\section*{Monodromy round a second-order exceptional point}

\textbf{Problem.} Two mode amplitudes, collected in a column $b$, obey $i\dot b=Hb$, where $H$ is a complex symmetric $2\times2$ matrix that depends on a complex parameter $\lambda$. At $\lambda=0$ it has a second-order exceptional point (EP), where its two eigenvalues and its two eigenvectors coalesce. (a) Find the eigenvalues near the EP. (b) Find the overlap of the left and right eigenvectors. (c) Construct the parallel-transported eigenvectors. (d) Find their monodromy, the map produced by a closed loop. (e) Obtain the geometric phase of a double loop. (f) Evaluate the results for a model of two modes of a SiN membrane in an optical cavity.

\subsection*{Premises and conventions}

$H$ has the dimension of an angular frequency. An eigenvalue $E$ gives the time dependence $e^{-iEt}$, so $\operatorname{Re}E$ is the frequency and $\Gamma=-2\operatorname{Im}E$ is the energy decay rate. The superscript $T$ denotes transposition without complex conjugation, and $\dagger$ the Hermitian conjugate. Any complex symmetric $2\times2$ matrix can be written as
\begin{equation}
H=\bar E\,\mathbf 1+\begin{pmatrix} z & g\\ g & -z\end{pmatrix},
\qquad u\equiv z+ig,\qquad v\equiv z-ig .
\label{eq:H}
\end{equation}
The results hold under three premises.
\begin{enumerate}
\item The functions $\bar E$, $z$ and $g$ are analytic in $\lambda$ on a disc centred on $\lambda=0$. We write $E_0=\bar E(0)$.
\item On this disc $v$ has no zero, and $u$ has a single, simple zero at the centre:
\begin{equation}
u=u_1\lambda+O(\lambda^2),\qquad v=v_0+O(\lambda),\qquad u_1v_0\neq0 .
\label{eq:uv}
\end{equation}
The case in which $v$ vanishes instead reduces to this one on reversing the sign of the second basis vector, which sends $g$ to $-g$.
\item Paths $\lambda(t)$ are piecewise smooth, lie in the disc and avoid $\lambda=0$. The winding number $n$ of a closed path about $\lambda=0$ is positive for the counterclockwise sense.
\end{enumerate}

\subsection*{(a) Eigenvalues}

The characteristic equation is
\begin{equation}
\det(H-E\,\mathbf 1)=(E-\bar E)^2-z^2-g^2=(E-\bar E)^2-uv=0 .
\end{equation}
Its roots are
\begin{equation}
E_\pm=\bar E\pm s,\qquad s^2=uv ,
\label{eq:E}
\end{equation}
where one root $s$ is chosen at the start of a path and continued along it. By \eqref{eq:uv}, $uv=u_1v_0\lambda\,[1+O(\lambda)]$. Since also $\bar E=E_0+O(\lambda)$,
\begin{equation}
\boxed{E_\pm=E_0\pm c\sqrt\lambda+O(\lambda)},\qquad c^2=u_1v_0 .
\label{eq:sqrt}
\end{equation}

At $\lambda=0$ the condition $u=0$ gives $z=v_0/2$ and $g=iv_0/2$, so that
\begin{equation}
H(0)-E_0\mathbf 1=\frac{v_0}{2}\begin{pmatrix}1&i\\ i&-1\end{pmatrix}.
\end{equation}
This matrix is nonzero and its square is zero. Hence $H(0)$ is similar to a $2\times2$ Jordan block, with a one-dimensional eigenspace spanned by $(1,i)^T$. The premises therefore describe a second-order EP.

\subsection*{(b) Left and right eigenvectors}

Define $q=s/v$. Then $qv=s$, $qs=u$ and $q^2=u/v$. The right eigenvectors are
\begin{equation}
R_\pm=\begin{pmatrix}1\pm q\\ i(1\mp q)\end{pmatrix},
\label{eq:R}
\end{equation}
as multiplication by the matrix in \eqref{eq:H} confirms:
\begin{equation}
(H-\bar E\,\mathbf 1)R_\pm
=\begin{pmatrix}u\pm qv\\ -i(u\mp qv)\end{pmatrix}
=\begin{pmatrix}s(q\pm1)\\ -is(q\mp1)\end{pmatrix}
=\pm sR_\pm .
\end{equation}
As $\lambda\to0$, $q$ tends to zero and both vectors tend to $(1,i)^T$.

Transposing $HR_\pm=E_\pm R_\pm$ and using $H^T=H$ shows that the left eigenvectors are the rows $\langle L_\pm|=R_\pm^T$. From \eqref{eq:R}, $R_+^TR_-=0$, while
\begin{equation}
\langle L_\pm|R_\pm\rangle=(1\pm q)^2-(1\mp q)^2=\pm4q
=\pm\frac{4c}{v_0}\sqrt\lambda\,[1+O(\lambda)] .
\label{eq:LR}
\end{equation}
To remove the arbitrary scale of the vectors, divide by their Hermitian norms. These satisfy $\|L_\pm\|^2=\|R_\pm\|^2=R_\pm^\dagger R_\pm=2(1+|q|^2)$, so
\begin{equation}
\boxed{\rho\equiv\frac{|\langle L_\pm|R_\pm\rangle|}{\|L_\pm\|\,\|R_\pm\|}
=\frac{2|q|}{1+|q|^2}
=2\left|\frac{c}{v_0}\right||\lambda|^{1/2}\,[1+O(|\lambda|)]}.
\label{eq:rho}
\end{equation}
The overlap vanishes as the square root of the distance from the EP.

\subsection*{(c) Parallel transport}

An eigenvector $\chi(t)$ is called parallel transported if its derivative, expanded in the instantaneous eigenvectors, has no component along $\chi$ itself. Because $R_+^TR_-=0$, the left eigenvector of the same branch picks out that component. The condition is thus
\begin{equation}
\langle L|\dot\chi\rangle=0
\quad\Longleftrightarrow\quad
\chi^T\dot\chi=\frac12\frac{d}{dt}\left(\chi^T\chi\right)=0 .
\label{eq:pt}
\end{equation}
For a symmetric $H$, parallel transport therefore means following an eigenvector continuously with $\chi^T\chi$ held fixed.

On an allowed path $q$ is finite and nonzero, so there is a continuous complex angle $\theta$ with $q=e^{i\theta}$. Equation \eqref{eq:R} becomes $R_+=2e^{i\theta/2}\psi_+$ and $R_-=2ie^{i\theta/2}\psi_-$, where
\begin{equation}
\psi_+=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},
\qquad
\psi_-=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.
\label{eq:psi}
\end{equation}
These vectors obey $\psi_\pm^T\psi_\pm=1$ for any complex $\theta$, and hence satisfy \eqref{eq:pt}. For any other eigenvector $\chi=a(t)\psi_\pm$, condition \eqref{eq:pt} gives $\dot a=0$. The transported eigenvectors are therefore the constant multiples of $\psi_\pm$.

Differentiating \eqref{eq:psi} gives $\dot\psi_\pm=\pm\tfrac12\dot\theta\,\psi_\mp$. Insert $b=\alpha_+\psi_++\alpha_-\psi_-$ into $i\dot b=Hb$ and multiply by $\psi_\pm^T$:
\begin{equation}
i\dot\alpha_\pm=E_\pm\alpha_\pm\pm\frac i2\dot\theta\,\alpha_\mp .
\label{eq:motion}
\end{equation}
In the transported basis the equation of motion thus has no diagonal term in $\dot\theta$. The monodromy found next is that of this basis; the coefficients of a time-dependent solution follow from \eqref{eq:motion}.

\subsection*{(d) Monodromy}

The logarithmic derivative of $e^{2i\theta}=u/v$ gives the change of $\theta$ round a closed path. With a prime for $d/d\lambda$,
\begin{equation}
\Delta\theta=\frac1{2i}\oint\left(\frac{u'}{u}-\frac{v'}{v}\right)d\lambda=n\pi .
\label{eq:dtheta}
\end{equation}
The last step is the residue theorem: by premise 2, $u'/u$ has one pole in the disc, at $\lambda=0$ with residue 1, and $v'/v$ has none. The result is independent of the size and shape of the path.

The function $v$ is single-valued, so $s=ve^{i\theta}$ is multiplied by $(-1)^n$. By \eqref{eq:E}, one loop exchanges $E_+$ and $E_-$, and two loops restore them.

For the vectors, one counterclockwise loop adds $\pi/2$ to $\theta/2$ in \eqref{eq:psi}. The cosine becomes minus the sine and the sine becomes the cosine, so
\begin{equation}
\boxed{(\psi_+,\psi_-)\longrightarrow(\psi_-,-\psi_+)=(\psi_+,\psi_-)M},
\qquad M=\begin{pmatrix}0&-1\\ 1&0\end{pmatrix}.
\label{eq:M}
\end{equation}
Winding number $n$ gives $M^n$. Since $M^2=-\mathbf 1$ and $M^4=\mathbf 1$, successive loops produce
\begin{equation}
(\psi_+,\psi_-)\to(\psi_-,-\psi_+)\to(-\psi_+,-\psi_-)\to(-\psi_-,\psi_+)\to(\psi_+,\psi_-).
\label{eq:cycle}
\end{equation}
\emph{The eigenvalues return after two loops. Each eigenvector has then gained the phase $\pi$, and the eigenvectors return after four loops.}

The position of the minus sign in \eqref{eq:M} depends on two conventions. A clockwise loop gives $M^{-1}=-M$, and so does the redefinition $\psi_-\to-\psi_-$. A general constant rescaling of the two vectors by an invertible diagonal matrix $D$ replaces $M$ by $D^{-1}MD$, whose square is again $-\mathbf 1$. The sign after two loops is thus independent of both conventions.

\subsection*{(e) Geometric phase of the double loop}

For $n=2$, equation \eqref{eq:dtheta} gives $\Delta\theta=2\pi$. Then $q$ returns to its starting value, and with it the vector $R_+$. Write the transported vector as $\chi=a(t)R_+$. By \eqref{eq:LR}, $R_+^TR_+=4q$ and $R_+^T\dot R_+=2\dot q$, so \eqref{eq:pt} requires
\begin{equation}
\frac{\dot a}{a}=-\frac{R_+^T\dot R_+}{R_+^TR_+}=-\frac{\dot q}{2q}.
\end{equation}
Integration multiplies $a$ by $e^{i\beta}$, where the geometric phase is
\begin{equation}
\beta=i\oint\frac{\langle L_+|dR_+\rangle}{\langle L_+|R_+\rangle}
=\frac i2\oint\frac{dq}{q}=-\frac{\Delta\theta}{2}=-\pi\equiv\pi\pmod{2\pi}.
\end{equation}
Replacing $q$ by $-q$ leaves the integral unchanged, so $R_-$ has the same phase, in agreement with $M^2=-\mathbf 1$.

\subsection*{(f) Two membrane modes in a cavity}

\textbf{Model.} Two modes of a SiN membrane have frequencies $\omega_0\mp\Omega$ and a common energy decay rate $\gamma$. Both couple with the same real strength $G$, set by the power of a drive laser, to a cavity fluctuation amplitude $f$ with energy decay rate $\kappa$. Let $\delta$ be the laser frequency plus $\omega_0$ minus the cavity frequency. In the frame rotating at $\omega_0$, the model is defined by the rotating-wave equations
\begin{align}
i\dot b_{1,2}&=\left(\mp\Omega-\frac{i\gamma}{2}\right)b_{1,2}+Gf ,\\
i\dot f&=-\left(\delta+\frac{i\kappa}{2}\right)f+G(b_1+b_2),
\end{align}
together with the premise that the cavity field follows the membrane instantaneously, so that $i\dot f$ is replaced by zero. Then $f=G(b_1+b_2)/(\delta+i\kappa/2)$, and $H$ takes the form \eqref{eq:H} with
\begin{equation}
z=-\Omega,\qquad g=\frac{G^2}{\delta+i\kappa/2},\qquad \bar E=g-\frac{i\gamma}{2}.
\end{equation}
The function $u$ vanishes at $g=-i\Omega$, that is, at $\delta=0$ and $G^2=G_{\rm EP}^2=\kappa\Omega/2$. Define $\lambda$ by $g=-i\Omega(1-\lambda)$. Then
\begin{equation}
u=-\Omega\lambda,\qquad v=-\Omega(2-\lambda),\qquad c=\sqrt2\,\Omega ,
\end{equation}
and premises 1 and 2 hold for $|\lambda|<2$.

\textbf{Loop.} Take $\lambda=re^{i\varphi}$ with $0<r<1$. The real and imaginary parts of $\delta+i\kappa/2=iG^2/[\Omega(1-\lambda)]$ give the laser settings that trace this circle:
\begin{equation}
G^2=G_{\rm EP}^2\,\frac{1-2r\cos\varphi+r^2}{1-r\cos\varphi},
\qquad
\delta=-\frac{\kappa}{2}\,\frac{r\sin\varphi}{1-r\cos\varphi}.
\end{equation}
Since $\operatorname{Re}(2-\lambda)>0$, the principal root and logarithm of $2-\lambda$ are continuous along it, and
\begin{equation}
s=\Omega\sqrt r\,e^{i\varphi/2}\sqrt{2-re^{i\varphi}},
\qquad
\theta=\pi+\frac\varphi2-\frac i2\ln r+\frac i2\ln\left(2-re^{i\varphi}\right).
\label{eq:path}
\end{equation}

\textbf{Numbers.} Assume $\Omega/2\pi=$ 200 Hz, $\gamma/2\pi=$ 2 Hz and $\kappa/2\pi=$ 200 kHz; the values that follow belong to this model. The EP lies at $G_{\rm EP}/2\pi=$ 4.47 kHz, and $c/2\pi=$ 283 Hz. Choose the radius $r=$ 0.2.

The loop starts at $\delta=0$ and $G/2\pi=$ 4 kHz. There the frequencies, measured from $\omega_0$, are $\operatorname{Re}E_\pm/2\pi=\pm$120 Hz, and both branches have $\Gamma/2\pi=$ 322 Hz. The overlap is $\rho=$ 0.600. The square-root terms of \eqref{eq:sqrt} and \eqref{eq:rho} give $\pm$126 Hz and 0.632, respectively.

Halfway round, at $\varphi=\pi$, the settings are $\delta=0$ and $G/2\pi=$ 4.90 kHz. Here $s=i\Omega\sqrt{r(2+r)}$ is imaginary, so the two frequencies coincide. The branches remain distinct through their decay rates, $\Gamma_+/2\pi=$ 217 Hz and $\Gamma_-/2\pi=$ 747 Hz.

At the start, $\psi_-$ has the components -1.155 and -0.577\,$i$. Following the $+$ branch with \eqref{eq:psi} and \eqref{eq:path} to $\varphi=2\pi n$ gives:
\begin{center}
\begin{tabular}{cccc}
\hline
Loops $n$ & $\operatorname{Re}E_+/2\pi$ (Hz) & First component of $\psi_+$ & Second component of $\psi_+$\\
\hline
0 & 120 & -0.577\,$i$ & 1.155\\
1 & −120 & -1.155 & -0.577\,$i$\\
2 & 120 & 0.577\,$i$ & -1.155\\
3 & −120 & 1.155 & 0.577\,$i$\\
4 & 120 & -0.577\,$i$ & 1.155\\
\hline
\end{tabular}
\end{center}
One loop carries the upper mode into the initial $\psi_-$ at the lower frequency. Two loops restore the frequency and reverse the sign of the vector, and four loops restore the vector as well, as \eqref{eq:cycle} requires.

The exchange of the eigenvalues derived in (d) is seen by following $E_\pm=\bar E\pm s$ continuously with \eqref{eq:path}; the plot shows the two frequencies over two loops of radius $r=$ 0.2, with $\Omega/2\pi=$ 200 Hz. The branch that starts at 120 Hz reaches −120 Hz after one loop, where the other began, and returns to its starting value only after the second. The curves cross halfway round each loop, where the two eigenvalues differ only in their decay rates.

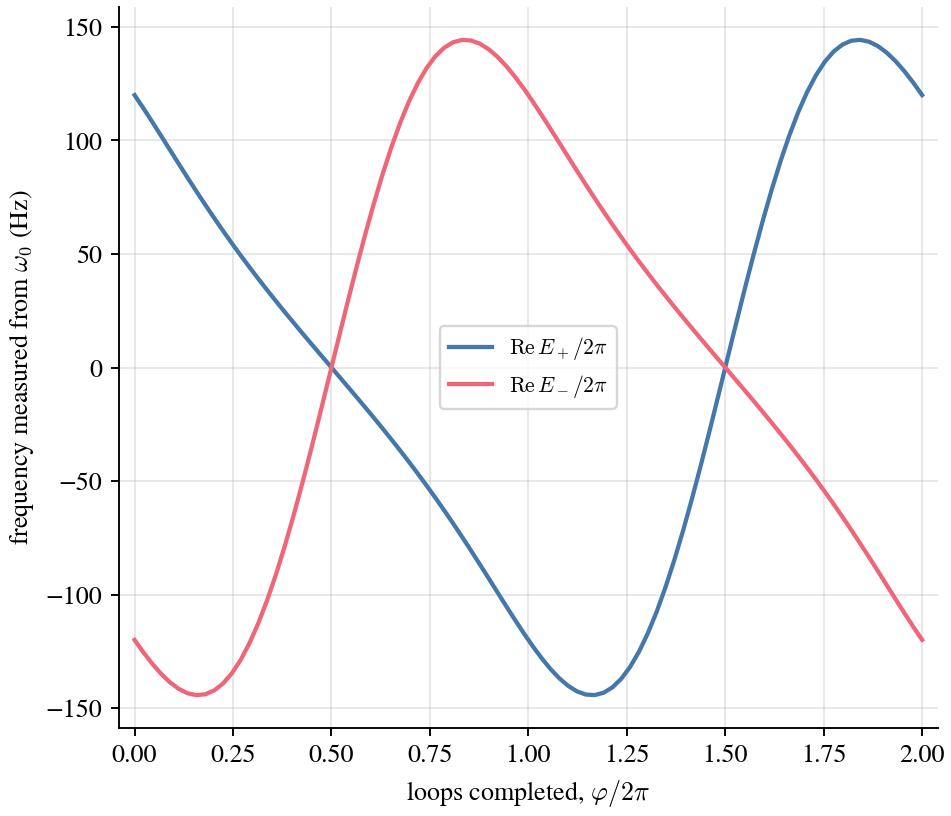

